APPENDIX: RESPONSE OF THE PLASMON SLOPE IN A CARBON-ION PLASMA

1. Premises and conventions

N classical ions of mass m and charge Ze move at temperature T in a rigid, uniform, neutralising background. Their number density is n. Write k for Boltzmann's constant and

Q² = Z²e²/(4πε₀), a = (3/(4πn))^(1/3), Γ = Q²/(akT), ω_p² = 4πnQ²/m, y = qa.

V is the mean potential energy per ion, background included, and w = V/(kT). The pair distribution is g(r) = 1 + h(r), with h decaying fast enough for ∫ h r³ dr to converge.

Let M₁ and M₃ be the first and third frequency moments of the loss function at wave number q. Define the moment frequency by Ω² = M₃/M₁. If one undamped mode exhausts both moments, Ω is its frequency. The statements below on plasmon dispersion use this premise.

2. The moment ratio

Classically the loss function is proportional to ωS(q,ω), where S is the dynamic structure factor. With the density amplitude ρ = Σ_j exp(−iqz_j) and z along q,

Ω² = ⟨|ρ̈|²⟩/⟨|ρ̇|²⟩, ⟨|ρ̇|²⟩ = Nq²kT/m.

The second derivative is ρ̈ = −Σ_j (q²v_j² + iqF_j/m) exp(−iqz_j), where v_j and F_j are velocity and force along z. Average the velocities with the Maxwell distribution. Then remove the forces with ⟨F_j A⟩ = −kT⟨∂A/∂z_j⟩, which follows from integration by parts. The kinetic terms with j ≠ l cancel, and

Ω² = 3q²kT/m + (1/(mN)) Σ_jl ⟨(∂²U/∂z_j∂z_l) exp[−iq(z_j − z_l)]⟩,

where U is the total potential energy.

For a spherical sample the background contributes ω_p²/3 to the last term. A pair at separation r, with direction cosine t to q, contributes through (1 − cos qrt)(3t² − 1)Q²/r³. The average over directions is 2j₂(qr)Q²/r³, where j₂ is a spherical Bessel function. Hence

Ω² = 3q²kT/m + ω_p² [1/3 + 2 ∫₀^∞ g(r) j₂(qr) dr/r].

Since ∫₀^∞ j₂(x) dx/x = 1/3, the uniform part of g completes ω_p². For small q, j₂(qr) = q²r²/15 + O(q⁴), while V = (mω_p²/2) ∫₀^∞ h r dr. Therefore

Ω² = ω_p² + (q²/m)[3kT + (4/15)V] + O(q⁴).

With the mean kinetic energy E_kin = 3kT/2 the bracket is 2E_kin + (4/15)V. It is negative when V < −(15/2)E_kin, that is, when w < −45/4. Because mω_p²a² = 3ΓkT, the same result reads

Ω²/ω_p² = 1 + b y² + O(y⁴), b = (1 + 4w/45)/Γ.

The slope at fixed physical wave number is s = dΩ²/d(q²) at q = 0, so s = (kT/m)(3 + 4w/15) = ω_p²a²b.

3. The question

Carbon ions with Z = 6 and m = 12 amu have n = 5 × 10²⁸ cm⁻³ and T = 6 × 10⁶ K. This gives Γ = 59.5. The energy is modelled by

w = −AΓ + BΓ^(1/4) − C,

with assumed coefficients A = 0.9, B = 0.95 and C = 0.8. The numerical results below belong to this model.

One condition is changed at a time:
(a) T is doubled at fixed n.
(b) n is raised eightfold at fixed T.
(c) The ions are replaced by carbon ions of mass 13 amu at fixed n and T.
(d) T is raised at fixed n until the initial slope changes sign.

What are the sign and size of the effect on b and s? How does the minimum of Ω(q) respond in (a) to (c)?

4. Prediction by reasoning

Keep the leading energy term, w ≈ −AΓ. Then

b ≈ 1/Γ − (4/45)A.

The second term is a correlation contribution independent of Γ. The first is thermal and positive.

(a) Doubling T halves Γ, so b rises by 1/Γ₀, where Γ₀ is the initial coupling. The estimate is Δb = +0.0168. In this approximation V does not depend on T, so s rises by 3kT₀/m, with T₀ the initial temperature. The slope becomes less negative.

(b) Since Γ ∝ n^(1/3), the coupling doubles. The estimate is Δb = −1/(2Γ₀) = −0.00840. At fixed T and m, s is proportional to 1 − (4/45)AΓ. Its magnitude should grow by a factor of 2.27. The slope becomes more negative in both measures.

(c) Mass enters neither Γ nor w, so b is unchanged. Every Ω at fixed q scales as m^(−1/2), and s scales as 1/m. The heavier ions lower the whole curve by one common factor and make s less negative.

(d) The estimate for the sign change is Γ = (45/4)/A = 12.5. The temperature must rise by a factor of 4.76.

5. Calculation with the full model energy

Initial state: w = −51.7, b = −0.0605, s = −4.49 × 10¹⁰ m² s⁻².

(a) Γ = 29.8, b = −0.0422, Δb = +0.0183. The slope s changes by +3.27 kT₀/m, against the estimate of 3kT₀/m.

(b) Γ = 119, b = −0.0699, Δb = −0.00940. The magnitude of s grows by a factor of 2.31.

(c) Γ = 59.5 and b = −0.0605, as before. Every Ω at fixed q falls by 3.92 %, and |s| falls by 7.69 %.

(d) Solving w = −45/4 gives Γ = 13.6. The required temperature factor is 4.37, and the temperature is 2.62 × 10⁷ K.

The terms BΓ^(1/4) − C account for the differences from the estimates. The couplings in (a) to (c) run from 29.8 to 119, where b is negative in this model. The sign change in (d) lies below that interval.

6. The roton-like minimum

The initial slope alone does not locate a minimum. Take a model hole: g = 0 for r < R and g = 1 for r > R. Its energy is w = −(3/4)Γ(R/a)², so choose

(R/a)² = −4w/(3Γ).

This choice reproduces V and therefore b. It gives n∫h d³r = −(R/a)³, so it does not impose the charge-neutrality value −1 on the hole.

Using d(j₁/x)/dx = −j₂/x, the integral gives, with x = qR,

Ω²/ω_p² = 1/3 + 2(sin x − x cos x)/x³ + y²/Γ.

The first two terms are bounded, while the last grows without limit. If b < 0, the curve starts downward from 1 and must later rise. A minimum at finite q follows.

For the response, first hold R/a fixed. A larger Γ weakens the rising term y²/Γ. It lowers the curve at every y > 0, and at the old minimum it leaves a negative slope. The minimum therefore becomes deeper and moves to larger y. Heating should do the opposite. A change of mass should leave y and Ω/ω_p at the minimum unchanged.

The calculation lets R/a follow w:

Initial state: y = 3.90, Ω/ω_p = 0.788.
(a) Heated: y = 3.02, Ω/ω_p = 0.910.
(b) Compressed: y = 4.45, Ω/ω_p = 0.687.
(c) Heavier ions: y = 3.90, Ω/ω_p = 0.788.

The signs agree with the reasoning. Heating makes the minimum shallower and moves it inward in y; compression makes it deeper and moves it outward. The isotope change alters the frequency scale ω_p but not the shape of Ω/ω_p.

The reduced wave number y = qa is varied in the plot of Ω/ω_p for the model hole, with Γ held fixed along each curve at 29.8 (heated), 59.5 (initial state and heavier ions) or 119 (compressed). Each curve falls from 1 to a minimum and then rises; the minimum is shallowest and furthest inward for the heated plasma, deepest and furthest outward for the compressed one.

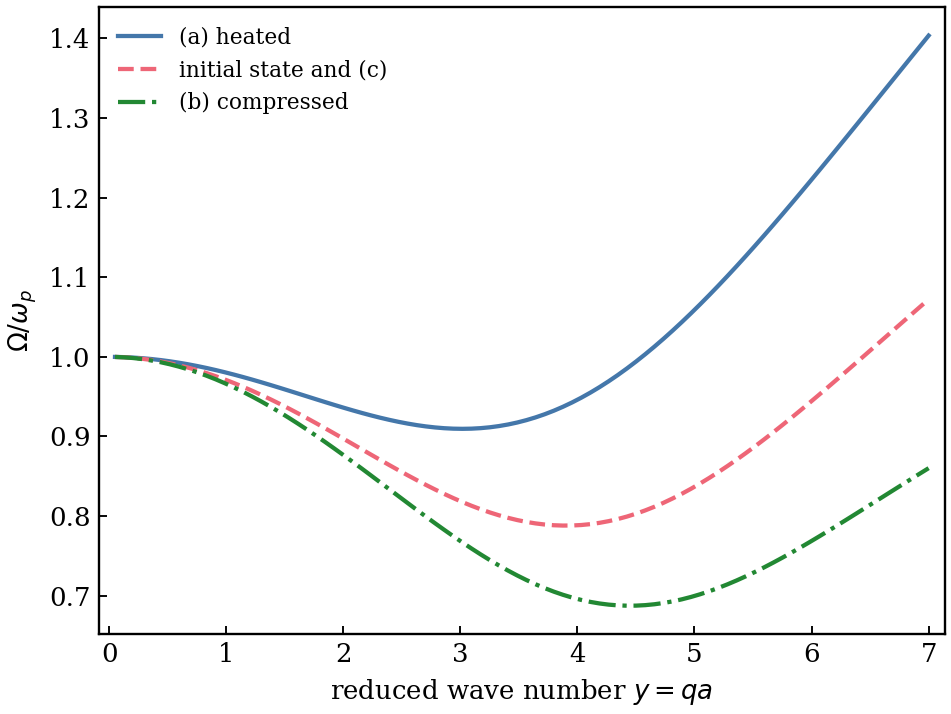

